\section*{Question}

A hydrogen molecule moves along the normal \(z\) of a flat, rigid Cu(100) surface. The molecule is treated as a point of mass \(m=\) 2.016 amu, and \(V\to 0\) far from the surface. The model potential has an inner Morse part and an outer van der Waals part:
\begin{equation}
V(z)=
\begin{cases}
D\,(u^2-2u), & z<z_j,\\
-C_3/z^3, & z\ge z_j,
\end{cases}
\qquad u=e^{-a(z-z_0)} .
\label{eq:V}
\end{equation}
The well depth \(D=\) 30 meV, the range parameter \(a=\) 1.0 Å\(^{-1}\) and the distance \(s=z_j-z_0=\) 1.0 Å from the minimum to the join are assumed. Value and slope of \(V\) are continuous at \(z_j\). Find the number of bound levels and the binding energy of the least bound one. All numerical results belong to this model.

\section*{Constants fixed by the join}

Let \(u_j=e^{-as}\). Continuity of the value gives \(C_3=D\,u_j(2-u_j)\,z_j^3\). Dividing the slope condition by the value condition gives
\begin{equation}
\frac{3}{z_j}=\frac{2a(1-u_j)}{2-u_j}
\quad\Longrightarrow\quad
z_j=\frac{3(2-u_j)}{2a(1-u_j)} .
\label{eq:join}
\end{equation}
Hence \(z_j=\) 3.87 Å, \(z_0=\) 2.87 Å and \(C_3=\) 1.05 eV Å\(^3\).

\section*{Wrong attempt (its answer is wrong)}

\textbf{Wrong from the second line onward.} The attempt takes the Morse levels
\begin{equation}
E_v=-D\left[1-\frac{v+\tfrac12}{L}\right]^2,\qquad
L=\frac{\sqrt{2mD}}{\hbar a},\qquad v+\tfrac12<L .
\label{eq:morse}
\end{equation}
It then writes
\begin{equation}
V(z)=D\,(u^2-2u)\quad\text{for all } z .
\label{eq:fault}
\end{equation}
With \(L=\) 5.38, the condition in \eqref{eq:morse} admits \(v=0,\dots,4\). The attempt therefore answers: ``There are 5 bound levels, and the least bound one has a binding energy of 0.802 meV.''

\section*{Symptom}

At the outer turning point \(z_t\) of a level, \(V(z_t)=E\). For \(v=4\) in the Morse well, put \(t=1-\tfrac92/L\). Then \(2u-u^2=t^2\), and the outer root is
\begin{equation}
u_t=1-\sqrt{1-t^2},\qquad z_t=z_0-\frac{\ln u_t}{a}.
\end{equation}
This gives \(z_t=\) 7.18 Å, which lies beyond the join. There the potential \eqref{eq:V} has the depth \(C_3/z_t^3=\) 2.82 meV, which exceeds the claimed binding energy of 0.802 meV. A particle with the claimed energy still has positive kinetic energy at \(z_t\), so \(z_t\) is no turning point of the given potential.

\section*{Faulty line}

The fault is Eq.~\eqref{eq:fault}. It replaces the \(z^{-3}\) tail by an exponential one. Equation \eqref{eq:morse} is correct for a Morse potential that extends over all \(z\), as the first step below shows, but it does not give the levels of \eqref{eq:V}.

\section*{Mended derivation}

\subsection*{1. What the Morse formula establishes}

For the pure Morse potential set \(y=2Lu\) and \(E=-D\sigma^2/L^2\) with \(\sigma>0\). The Schr\"odinger equation becomes
\begin{equation}
y^2\psi''+y\psi'+\left(Ly-\tfrac14y^2-\sigma^2\right)\psi=0 .
\end{equation}
Decay for \(z\to\infty\), that is \(y\to0\), selects \(\psi=y^{\sigma}e^{-y/2}F(y)\) with \(F\) regular at the origin, and
\begin{equation}
yF''+(2\sigma+1-y)F'+\left(L-\sigma-\tfrac12\right)F=0 .
\end{equation}
A non-terminating series for \(F\) grows as \(e^{y}\) times a power of \(y\), which makes \(\psi\) diverge inside the wall. The series terminates when \(L-\sigma-\tfrac12=v\) with \(v=0,1,2,\dots\). Since \(E=-D\sigma^2/L^2\), this is Eq.~\eqref{eq:morse}, and \(\sigma>0\) is the condition \(v+\tfrac12<L\).

\subsection*{2. Sign of the error}

For \(z>z_j\), let \(\rho\) be the depth of the van der Waals tail divided by the depth of the continued Morse potential. Then
\begin{equation}
\frac{d\ln\rho}{dz}=\frac{2a(1-u)}{2-u}-\frac{3}{z} .
\end{equation}
By \eqref{eq:join} the right side vanishes at \(z_j\). As \(z\) grows, \(u\) falls, so the first term rises, while \(3/z\) falls. Hence \(\rho>1\) for all \(z>z_j\), and the given potential is nowhere above the Morse potential. By the min-max theorem, each level of the given well lies no higher than the Morse level with the same \(v\), and the given well has at least as many levels.

\subsection*{3. Number of levels}

At zero energy the local wave number is \(k_0=aL\sqrt{-V/D}\). Let \(z_w=z_0-(\ln 2)/a\) be the point on the wall where \(V=0\), and let \(\Phi_0=\int_{z_w}^{\infty}k_0\,dz\). In the Morse part \(k_0=aL\sqrt{2u-u^2}\) and \(dz=-du/(au)\). With \(u=2\sin^2\theta\),
\begin{equation}
\int_{z_w}^{z_j}k_0\,dz=L\int_{u_j}^{2}\sqrt{\frac{2-u}{u}}\,du
=L\left(\pi-2\theta_j-\sin2\theta_j\right),
\end{equation}
where \(\sin\theta_j=\sqrt{u_j/2}\). In the tail let \(b=a^2L^2C_3/D\), a length. The phase remaining beyond \(z\) is
\begin{equation}
\zeta(z)=\int_z^\infty\sqrt{\frac{b}{z'^3}}\,dz'=2\sqrt{\frac{b}{z}} .
\end{equation}
At the join \(\zeta=2L\,az_j\sin2\theta_j\), so that
\begin{equation}
\Phi_0=L\left[\pi-2\theta_j+(2az_j-1)\sin2\theta_j\right].
\label{eq:phase}
\end{equation}

In the tail, the zero-energy equation \(\psi''=-(b/z^3)\psi\) has the solutions \(\sqrt z\,J_1(\zeta)\) and \(\sqrt z\,Y_1(\zeta)\). For \(z\to\infty\) the first tends to the constant \(\sqrt b\), and the second grows in proportion to \(z\). A level arrives at threshold when the solution that decays inside the wall joins the bounded one.

The semiclassical premise is that the connection formula holds at the wall and that \(\zeta\gg1\) where the solutions are matched. At the join \(\zeta=\) 32.3. The wall solution then varies as \(\cos(\Phi_0-\zeta-\pi/4)\), and \(J_1(\zeta)\) varies as \(\cos(\zeta-3\pi/4)\). They agree up to sign when
\begin{equation}
\Phi_0=(v+1)\pi,\qquad v=0,1,2,\dots
\end{equation}
Each threshold passed adds one level. Away from the thresholds, the number of levels is therefore
\begin{equation}
N=\left\lfloor\frac{\Phi_0}{\pi}\right\rfloor .
\label{eq:count}
\end{equation}
The integral \(\Phi_0\) converges, so \(N\) is finite. Equation \eqref{eq:phase} gives \(\Phi_0/\pi=\) 12.81, hence \(N=\) 12.

\subsection*{4. Energies}

A logarithmic coordinate resolves the well and the long tail together. Set \(az=e^{q}\), \(\psi=e^{q/2}\varphi\), \(U=L^2V/D\) and \(\varepsilon=L^2E/D\). Then
\begin{equation}
-\frac{d^2\varphi}{dq^2}+\left(\tfrac14+e^{2q}U\right)\varphi=\varepsilon\,e^{2q}\varphi .
\end{equation}
On the grid \(q_i=ih\) with \(h=\) 0.08 and \(i=0,\dots,\) 109, a sinc basis with \(\varphi=0\) at all grid points outside this range turns the equation into the eigenvalue problem of the symmetric matrix
\begin{equation}
M_{ij}=e^{-q_i-q_j}\left[T_{ij}+\delta_{ij}\left(\tfrac14+e^{2q_i}U(q_i)\right)\right],
\label{eq:matrix}
\end{equation}
\begin{equation}
T_{ii}=\frac{\pi^2}{3h^2},\qquad
T_{ij}=\frac{2(-1)^{i-j}}{h^2(i-j)^2}\quad(i\ne j).
\end{equation}

Three checks support the matrix:
\begin{itemize}
\item With the Morse potential at all \(z\), it gives a binding energy of 0.8016 meV for \(v=4\). Equation \eqref{eq:morse} gives 0.8016 meV.
\item With the potential \eqref{eq:V}, it has 12 negative eigenvalues, in agreement with \eqref{eq:count}.
\item For \(v=4\) in the potential \eqref{eq:V}, the phase integral between the turning points at the computed energy is 4.505 \(\pi\). The semiclassical condition requires \((4+\tfrac12)\pi\).
\end{itemize}

The least bound level has \(v=\) 11 and a binding energy of 28.7 neV. Its wave function falls as \(e^{-\kappa z}\) at large \(z\), with \(\kappa=aL\sqrt{|E|/D}\). At the outer end of the grid \(\kappa z=\) 32.2, so the level has decayed before the grid ends.

\textbf{Correct answer:} the model well has 12 bound levels, and the least bound one has a binding energy of 28.7 neV.

\section*{Size of the error}

The table compares binding energies \(|E_v|\). The last column is the part of the binding energy of the given well that the Morse formula misses.

\begin{center}
\begin{tabular}{cccc}
\hline
\(v\) & Morse formula (meV) & given well (meV) & missed (\%)\\
\hline
0 & 24.7 & 24.7 & 0.004\\
1 & 15.6 & 15.7 & 0.3\\
2 & 8.59 & 9.10 & 5.6\\
3 & 3.66 & 4.98 & 26\\
4 & 0.802 & 2.53 & 68\\
\hline
\end{tabular}
\end{center}

The missed fraction rises with every step in \(v\). At \(v=4\), the highest level that the wrong attempt admits, the binding energy is too small by 1.72 meV.

The wrong attempt also omits 7 levels. It therefore names the wrong level as the least bound one, and the smallest binding energy it reports is too large by 4.4 powers of ten.

The Morse formula, solved for \(v\) as a continuous variable, is compared with the computed levels of the given well for \(D=\) 30 meV, \(a=\) 1.0 Å\(^{-1}\) and \(s=\) 1.0 Å. The two nearly coincide for the deepest levels. Towards zero binding energy the Morse curve flattens at \(v=L-\tfrac12=\) 4.88, whereas the levels of the given well continue up to \(v=\) 11.

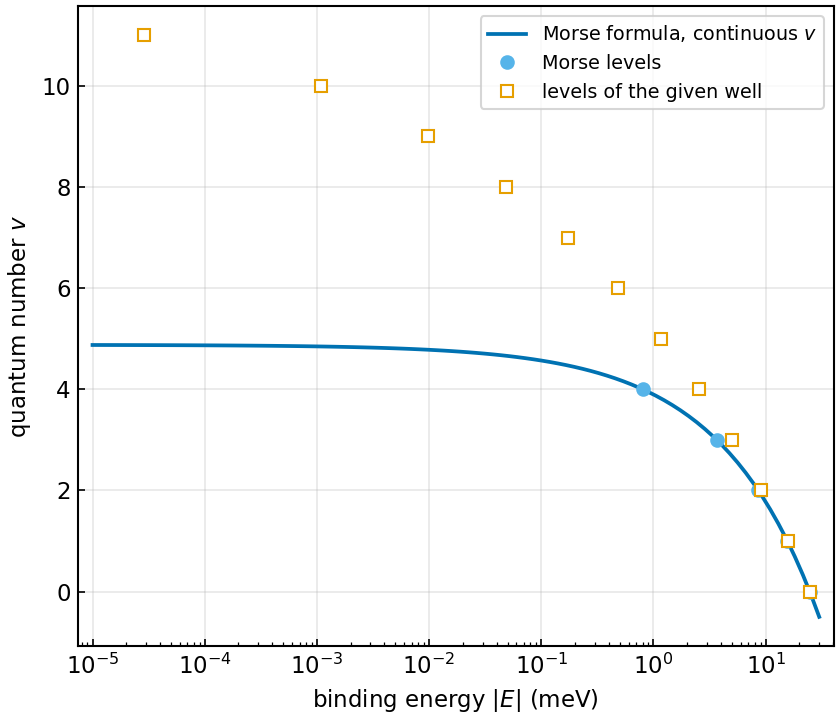

